# Settling time of a wafer floating on its gas film

**Problem.** An InP wafer of diameter 50 mm and thickness $t_w$ = 350 µm sinks parallel to a flat chuck in helium at $p_0$ = 100 kPa and $T$ = 300 K, with $g$ = 9.81 m/s². Model the wafer as a rigid disc of radius $R$ = 25 mm with an assumed density $\rho$ = 4800 kg/m³. Model the helium as an ideal gas of atomic mass $m$ = 4.0026 amu with an assumed viscosity $\mu$ = 2 × 10⁻⁵ Pa s. All results belong to this model. At $t=0$ the wafer passes the gap $h_0$ = 100 µm.

(a) Find the time to reach the gap $h_1$ = 5 µm.

(b) Check the neglect of inertia and of compressibility.

(c) Repeat (a) with an assumed slip length $b$ = 0.2 µm at both walls.

## Solution, in margin comments

**The premises.** The height $z$ runs upward from the chuck and $r$ outward from the axis; the gap is $h(t)$, so sinking means $\dot h<0$. The gas is Newtonian and incompressible and does not slip at the walls. We take $h\ll R$ and use the lubrication equations, in which the overpressure $q=p-p_0$ is independent of $z$ and vanishes at the rim. The inertia of gas and wafer and the weight of the gas are dropped. A prime means $\partial/\partial r$.

**Where the cube of the gap comes from.** The radial velocity $u$ obeys $\mu\,\partial_z^2u=q'$, with $u=0$ at $z=0$ and $z=h$. The profile and the flow per unit circumference are

$$u=-\frac{q'}{2\mu}\,z(h-z),\qquad Q=\int_0^h u\,dz=-\frac{h^3q'}{12\mu}.$$

Two powers of $h$ come from the velocity and one from the height of the channel.

**What fixes the pressure.** The gas displaced inside the radius $r$ leaves through the circle of that radius: $2\pi rQ=-\pi r^2\dot h$. Hence $q'=6\mu r\dot h/h^3$. Integrating inward from the rim, and then over the disc, gives the pressure and the upward force:

$$q=-\frac{3\mu\dot h}{h^3}\,(R^2-r^2),\qquad F=\int_0^R 2\pi r\,q\,dr=-\frac{3\pi\mu R^4\dot h}{2h^3}.$$

**Why the time contains $R^2$ and not $R^4$.** The ambient pressure acts on both faces and cancels. The force $F$ therefore balances the weight $\pi R^2w$, where $w=\rho g t_w$, and two powers of $R$ drop out:

$$\dot h=-\frac{h^3}{2K},\qquad K=\frac{3\mu R^2}{4\rho g t_w}.$$

This says $d(h^{-2})/dt=1/K$, so

$$t=K\left(\frac1{h^2}-\frac1{h_0^2}\right).$$

**What "from a large gap" means.** For $h\ll h_0\ll R$ the second term can be dropped, leaving

$$\boxed{t_\infty=\frac{3\mu R^2}{4\rho g t_w h^2}}$$

The dropped term is the fraction $(h/h_0)^2$ of $t_\infty$. Three quarters of $t_\infty$ is spent on the last halving of the gap, from $2h$ to $h$.

**(a) The numbers.** The weight per area is

$w$ = (4800 kg/m³)(9.81 m/s²)(3.50 × 10⁻⁴ m) = 16.5 Pa.

In $K$ the pascals cancel:

$K$ = $\tfrac{3}{4}$ (2 × 10⁻⁵ Pa s)(0.0250 m)²/( 16.5 Pa) = 569 s µm².

Then $t_\infty=K/h_1^2$ = 22.75 s. Subtracting $K/h_0^2$ = 0.057 s gives the settling time $t$ = **22.70 s**.

**(b) Inertia is tested at the start.** Differentiating the sinking law gives $\ddot h=\frac{3h^5}{4K^2}$, and the wafer's inertial force divided by its weight is $\ddot h/g$. In the gas, of density $\rho_g=p_0m/(k_BT)$ = 0.160 kg/m³, the radial speed has the scale $U=R|\dot h|/h$. The ratio of the inertial term $\rho_gU^2/R$ to the viscous term $\mu U/h^2$ is

$$\mathrm{Re}=\frac{\rho_g h|\dot h|}{\mu}=\frac{\rho_g h^4}{2K\mu}.$$

Both ratios fall as the gap closes. At $h_0$ they are $\ddot h/g$ = 0.0024 and Re = 7.1 × 10⁻⁴, each below 1/100.

**A thinner film is not more compressed.** Inserting the sinking law into the pressure gives

$$q=2w\left(1-\frac{r^2}{R^2}\right),$$

independent of gap and viscosity. The peak is 33.0 Pa at every stage.

To find the effect on the time, let the gas be isothermal, with density proportional to $p$. Mass conservation reads $\partial_t(ph)+(rpQ)'/r=0$. For a steady profile $q(r)$ and constant $A=-12\mu\dot h/h^3$ it becomes $(rpq')'/r=-Ap$. To second order in $A$,

$$q=\frac{A(R^2-r^2)}{4}+\frac{A^2(R^4-r^4)}{64p_0}.$$

The mean over the disc must equal $w$:

$$\frac{AR^2}{8}+\frac{A^2R^4}{96p_0}=w.$$

Since $t\propto1/A$, compression lengthens the time, to first order in $w/p_0$, by the fraction $2w/(3p_0)$ = 1.1 × 10⁻⁴.

**(c) Slip changes the cube.** Impose $u=b\,\partial_zu$ at the chuck and $u=-b\,\partial_zu$ at the wafer, with the gas again incompressible. In the velocity profile $z(h-z)$ becomes $z(h-z)+bh$, so $h^3$ becomes $h^2(h+6b)$ in the flow and in the sinking law. Partial fractions give

$$t_b=\int_{h_1}^{h_0}\frac{2K\,dh}{h^2(h+6b)}=G(h_1)-G(h_0),$$

$$G(h)=\frac{K}{18b^2}\left[\frac{6b}{h}-\ln\left(1+\frac{6b}{h}\right)\right].$$

As $b\to0$, $G$ tends to $K/h^2$, which recovers (a). Here $6b/h_1$ = 0.24 and $t_b$ = **19.6 s**. Slip shortens the model's settling time by 13.6 %, a larger change than the one from compression.

The time with slip, $t_b$, bends away from the no-slip time $t$ as the final gap closes, and below $6b$ = 1.20 µm it grows much more slowly than $1/h_1^2$. Both are plotted against $h_1$ on logarithmic axes, for the same wafer and gas with $h_0$ = 100 µm and $b$ = 0.2 µm. The straight line $t_\infty=K/h_1^2$ separates from $t$ only where $h_1$ approaches the starting gap.

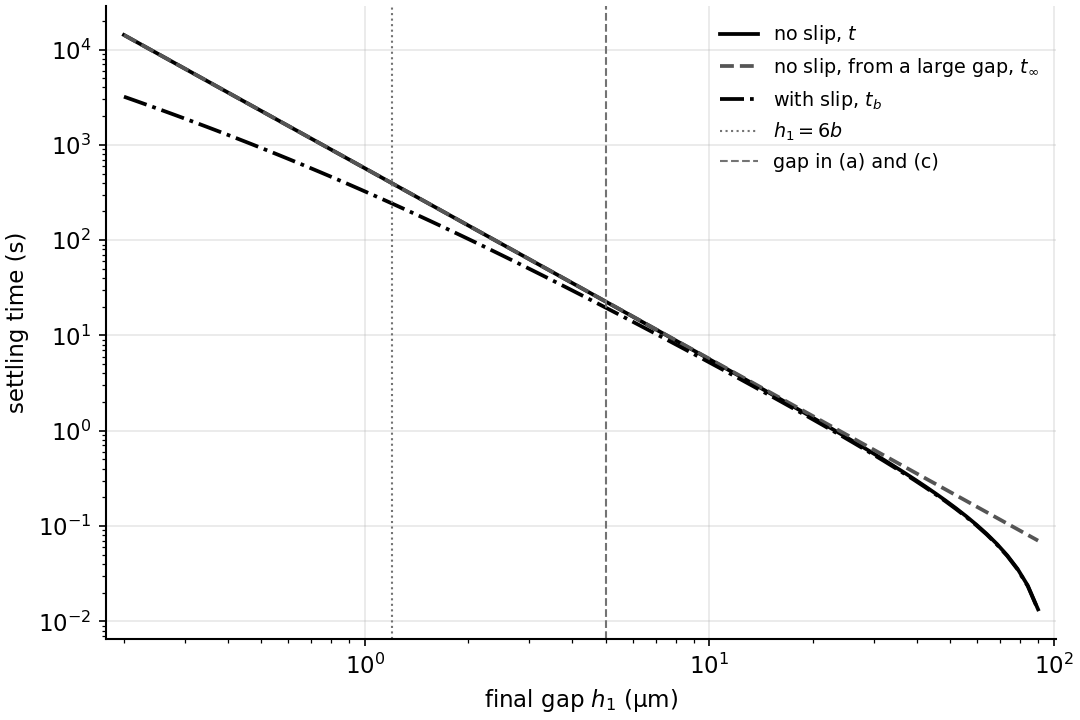

